\section*{Critical defect density of an oxide layer: dependence on area and thickness}

\subsection*{Problem}

Square capacitors with a single HfO$_2$ layer are described by the column cell model of oxide breakdown. The model rests on four premises.
\begin{enumerate}
\item The layer, of area $A$ and thickness $t_{\mathrm{ox}}$, is divided into cubic cells of edge $a_0$. It holds $N=A/a_0^2$ columns of $n=t_{\mathrm{ox}}/a_0$ cells each, and both $N$ and $n$ are whole numbers.
\item Stress makes cells defective. Each cell is defective with the same probability $\lambda$, independently of all others.
\item The defect density $\rho$ is the expected number of defective cells per volume, so that $\lambda=\rho a_0^3$. A cell counts once, however often it is damaged.
\item The capacitor breaks down when at least one column consists of defective cells from one electrode to the other. Paths that change from column to column are not counted.
\end{enumerate}

The critical defect density $\rho_{\mathrm{BD}}$ is the density at which the fraction $F=1-1/e$ of a large set of equal capacitors has broken down, which is $63.2$ percent.

\medskip
\noindent\textbf{Data.}
\begin{itemize}
\item Layer thicknesses: $3$, $4$, $5$ and $6$ nm.
\item Small capacitor: side $100\ \mu\mathrm{m}$, area $A_1$.
\item Large capacitor: side $1000\ \mu\mathrm{m}$, area $A_2$.
\item Cell edge: $a_0=1$ nm, an assumed parameter. The densities below are therefore results of the model and not measured properties of HfO$_2$.
\end{itemize}

\noindent\textbf{Find}
\begin{enumerate}
\item[(a)] the critical defect density of the small capacitor for each thickness;
\item[(b)] the slope of $\ln(\rho_{\mathrm{BD}}a_0^3)$ against $1/t_{\mathrm{ox}}$ for the small capacitor, and the limit of $\rho_{\mathrm{BD}}$ on this line at $1/t_{\mathrm{ox}}\to 0$;
\item[(c)] the critical densities of the large capacitor, and the expected number of defective cells at the critical density for both areas at $3$ nm;
\item[(d)] the thickness at which the large capacitor has the same critical density as the small one with $5$ nm;
\item[(e)] the fraction of small capacitors that has broken down at $0.5$ times the critical density, for $3$ nm and for $6$ nm.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{Formula}

Define the density
\begin{equation}
\rho_0=\frac{1}{a_0^{3}}\left(\frac{a_0^2}{A}\right)^{a_0/t_{\mathrm{ox}}} .
\label{eq:rho0}
\end{equation}
The critical density agrees with it within the bounds
\begin{equation}
\rho_0\left(1-\frac{1}{2N}\right)<\rho_{\mathrm{BD}}<\rho_0,\qquad N=\frac{A}{a_0^2}.
\label{eq:bounds}
\end{equation}
The logarithm of $\rho_0$ is linear in the inverse thickness,
\begin{equation}
\ln(\rho_0a_0^3)=-\frac{a_0}{t_{\mathrm{ox}}}\,\ln\frac{A}{a_0^2},
\label{eq:line}
\end{equation}
with slope $-a_0\ln(A/a_0^2)$. At fixed thickness $\rho_0$ is proportional to $A^{-a_0/t_{\mathrm{ox}}}$.

\subsubsection*{Proof}

\textbf{Broken fraction.} A given column is defective throughout with probability $\lambda^n$, because its $n$ cells are independent. It fails to conduct with probability $1-\lambda^n$. The capacitor survives if none of its $N$ columns conducts. The columns share no cells and are independent, so
\begin{equation}
F=1-\left(1-\lambda^n\right)^N .
\label{eq:F}
\end{equation}
A count of configurations confirms this for two columns of two cells. Breakdown occurs in 2 arrangements with two defective cells, in all 4 arrangements with three, and in the single one with four:
\begin{equation}
2\lambda^2(1-\lambda)^2+4\lambda^3(1-\lambda)+\lambda^4=2\lambda^2-\lambda^4=1-(1-\lambda^2)^2 .
\end{equation}

\textbf{Critical density.} Setting $F=1-1/e$ in (\ref{eq:F}) gives $(1-\lambda^n)^N=e^{-1}$, hence $\lambda^n=1-e^{-1/N}$ and
\begin{equation}
\rho_{\mathrm{BD}}=\frac{1}{a_0^3}\left(1-e^{-1/N}\right)^{1/n}.
\label{eq:full}
\end{equation}

\textbf{Bounds.} For $u>0$ one has $1-u<e^{-u}<1$. Integration from 0 to $x>0$ gives
\begin{equation}
x-\frac{x^2}{2}<1-e^{-x}<x .
\end{equation}
With $x=1/N$ this becomes
\begin{equation}
\frac1N\left(1-\frac{1}{2N}\right)<1-e^{-1/N}<\frac1N .
\end{equation}
Now take the power $1/n$, which preserves the order. The upper bound becomes $N^{-1/n}$, and division by $a_0^3$ turns this into $\rho_0$, since $1/N=a_0^2/A$ and $1/n=a_0/t_{\mathrm{ox}}$. In the lower bound the bracket lies between 0 and 1, and $1/n\le 1$, so its power $1/n$ is at least as large as the bracket itself. This proves (\ref{eq:bounds}).

\textbf{Thickness and area.} The logarithm of (\ref{eq:rho0}) is (\ref{eq:line}). Differentiation at fixed area and at fixed thickness gives
\begin{equation}
\frac{\partial\ln(\rho_0a_0^3)}{\partial(1/t_{\mathrm{ox}})}=-a_0\ln\frac{A}{a_0^2},\qquad
\frac{\partial\ln(\rho_0a_0^3)}{\partial\ln (A/a_0^2)}=-\frac{a_0}{t_{\mathrm{ox}}} .
\end{equation}
For $A>a_0^2$ the first derivative is negative, so a thicker layer has a higher critical density. The second is negative too, so a larger area has a lower one. The magnitude of the area exponent falls as the layer grows thicker. This completes the proof.

\subsubsection*{(a) Small capacitor}

The number of columns is
\begin{equation}
N_1=\frac{A_1}{a_0^2}=\frac{(100\ \mu\mathrm{m})^2}{(1\ \mathrm{nm})^2}=1.00 \times 10^{10},\qquad \ln N_1=23.03.
\end{equation}
By (\ref{eq:bounds}), $\rho_0$ exceeds $\rho_{\mathrm{BD}}$ by less than the fraction $1/(2N_1)=5 \times 10^{-11}$ of $\rho_0$, and $\rho_0$ is used for $\rho_{\mathrm{BD}}$ from here on. For the thinnest layer
\begin{equation}
\ln(\rho_{\mathrm{BD}}a_0^3)=-\frac{1\ \mathrm{nm}}{3\ \mathrm{nm}}\times 23.03=-7.675,
\end{equation}
so the fraction of defective cells is $\lambda=4.64 \times 10^{-4}$. With $a_0^{-3}=1.00 \times 10^{21}\ \mathrm{cm}^{-3}$ the density is
\begin{equation}
\rho_{\mathrm{BD}}=4.64 \times 10^{-4}\times 1.00 \times 10^{21}\ \mathrm{cm}^{-3}=4.64 \times 10^{17}\ \mathrm{cm}^{-3}.
\end{equation}
The same steps give the other rows.

\begin{center}
\begin{tabular}{cccc}
\hline
$t_{\mathrm{ox}}$ (nm) & $n$ & $\lambda$ at $\rho_{\mathrm{BD}}$ & $\rho_{\mathrm{BD}}(A_1)$ (cm$^{-3}$)\\
\hline
$3$ & $3$ & $4.64 \times 10^{-4}$ & $4.64 \times 10^{17}$\\
$4$ & $4$ & $0.00316$ & $3.16 \times 10^{18}$\\
$5$ & $5$ & $0.0100$ & $1.00 \times 10^{19}$\\
$6$ & $6$ & $0.0215$ & $2.15 \times 10^{19}$\\
\hline
\end{tabular}
\end{center}

From the thinnest to the thickest layer the critical density rises by the factor $46.4$.

\subsubsection*{(b) Slope and limit}

The slope is
\begin{equation}
-a_0\ln N_1=-(1\ \mathrm{nm})\times 23.03=-23.03\ \mathrm{nm}.
\end{equation}
It has the unit of a length, because the ordinate is a pure number and the abscissa an inverse length. The first and last rows of the table return the same value:
\begin{equation}
\frac{\ln(46.42)}{1/(6\ \mathrm{nm})-1/(3\ \mathrm{nm})}
=\frac{3.838}{-0.1667\ \mathrm{nm}^{-1}}=-23.03\ \mathrm{nm}.
\end{equation}
At $1/t_{\mathrm{ox}}\to0$ the right side of (\ref{eq:line}) vanishes. The line then reaches
\begin{equation}
\rho_{\mathrm{BD}}\to a_0^{-3}=1.00 \times 10^{21}\ \mathrm{cm}^{-3},
\end{equation}
the density at which every cell is defective. This limit does not depend on the area, so the lines for different areas meet there.

\subsubsection*{(c) Large capacitor}

Here $N_2=A_2/a_0^2=1.00 \times 10^{12}$, and the slope becomes $-a_0\ln N_2=-27.63$ nm. By (\ref{eq:rho0}) the two areas are related by
\begin{equation}
\frac{\rho_{\mathrm{BD}}(A_2)}{\rho_{\mathrm{BD}}(A_1)}=\left(\frac{A_1}{A_2}\right)^{a_0/t_{\mathrm{ox}}},\qquad \frac{A_2}{A_1}=100.
\end{equation}

\begin{center}
\begin{tabular}{ccc}
\hline
$t_{\mathrm{ox}}$ (nm) & $\rho_{\mathrm{BD}}(A_2)/\rho_{\mathrm{BD}}(A_1)$ & $\rho_{\mathrm{BD}}(A_2)$ (cm$^{-3}$)\\
\hline
$3$ & $0.215$ & $1.00 \times 10^{17}$\\
$4$ & $0.316$ & $1.00 \times 10^{18}$\\
$5$ & $0.398$ & $3.98 \times 10^{18}$\\
$6$ & $0.464$ & $1.00 \times 10^{19}$\\
\hline
\end{tabular}
\end{center}

The expected number of defective cells in the whole layer is the density times the volume,
\begin{equation}
M=\rho_{\mathrm{BD}}At_{\mathrm{ox}}=n\,N^{\,1-1/n}.
\end{equation}
At $3$ nm this gives $M=1.39 \times 10^{7}$ for the small capacitor and $M=3.00 \times 10^{8}$ for the large one. For $n>1$ the exponent $1-1/n$ is positive. The large capacitor thus holds more defective cells at its critical density, although their density is lower.

\subsubsection*{(d) Thickness that offsets the area}

Equal critical densities require equal right sides in (\ref{eq:line}):
\begin{equation}
\frac{a_0}{t_2}\ln N_2=\frac{a_0}{t_1}\ln N_1
\quad\Longrightarrow\quad
t_2=t_1\,\frac{\ln N_2}{\ln N_1}.
\end{equation}
With $t_1=5$ nm,
\begin{equation}
t_2=(5\ \mathrm{nm})\times\frac{27.63}{23.03}=6\ \mathrm{nm}.
\end{equation}
This is a whole number of cells, as the first premise requires. The tables agree: the small capacitor with $5$ nm and the large one with $6$ nm both have $\rho_{\mathrm{BD}}=1.00 \times 10^{19}\ \mathrm{cm}^{-3}$.

The critical defect density $\rho_{\mathrm{BD}}$ is plotted on a logarithmic scale against $1/t_{\mathrm{ox}}$ for both areas, with $a_0=1$ nm held fixed; the points mark the thicknesses in the tables. The two lines meet at $1/t_{\mathrm{ox}}=0$, and the line of the large capacitor falls more steeply. The horizontal line passes through the point of the small capacitor at $5$ nm and that of the large one at $6$ nm.

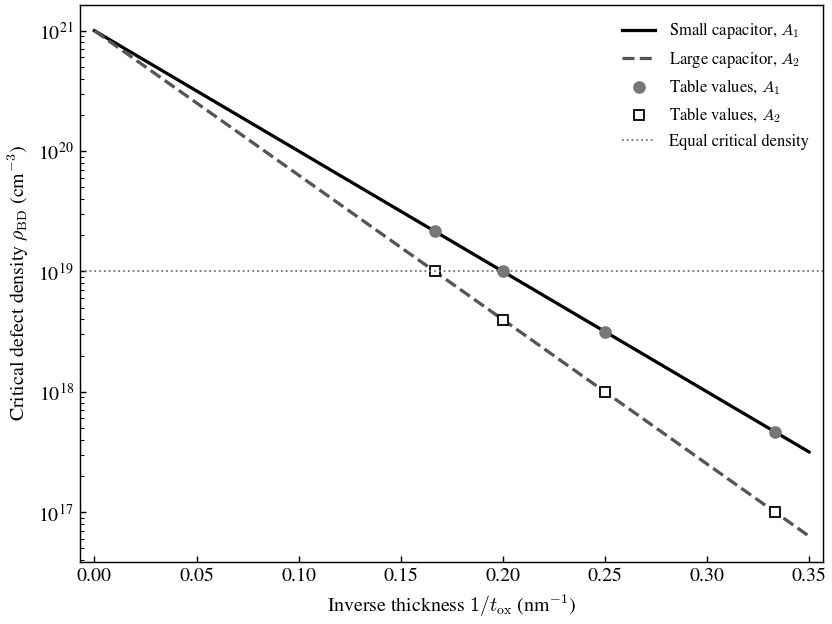

\subsubsection*{(e) Broken fraction below the critical density}

At the density $\rho=r\rho_0$ with $0<r<1$ one has $\lambda^n=r^n/N$, and (\ref{eq:F}) gives
\begin{equation}
-\ln(1-F)=-N\ln\left(1-\frac{r^n}{N}\right).
\end{equation}
For $0<y<1$, integration of $1<1/(1-v)<1/(1-y)$ over $v$ from 0 to $y$ yields $y<-\ln(1-y)<y/(1-y)$. With $y=r^n/N$ the right side therefore exceeds $r^n$ by a relative amount below $1/(N-1)$, which is $1 \times 10^{-10}$ for the small capacitor. Neglecting this excess gives
\begin{equation}
F=1-e^{-r^n},\qquad r=\frac{\rho}{\rho_0},\quad n=\frac{t_{\mathrm{ox}}}{a_0}.
\end{equation}
This is a Weibull distribution in the defect density, with scale $\rho_0$ and shape parameter $t_{\mathrm{ox}}/a_0$. For $r=0.5$ the broken fractions are
\begin{equation}
F(3\ \mathrm{nm})=11.8\ \mathrm{percent},\qquad
F(6\ \mathrm{nm})=1.55\ \mathrm{percent}.
\end{equation}
At the same fraction $r<1$ of its own critical density the thicker layer has the smaller broken fraction, because $r^n$ falls as $n$ grows.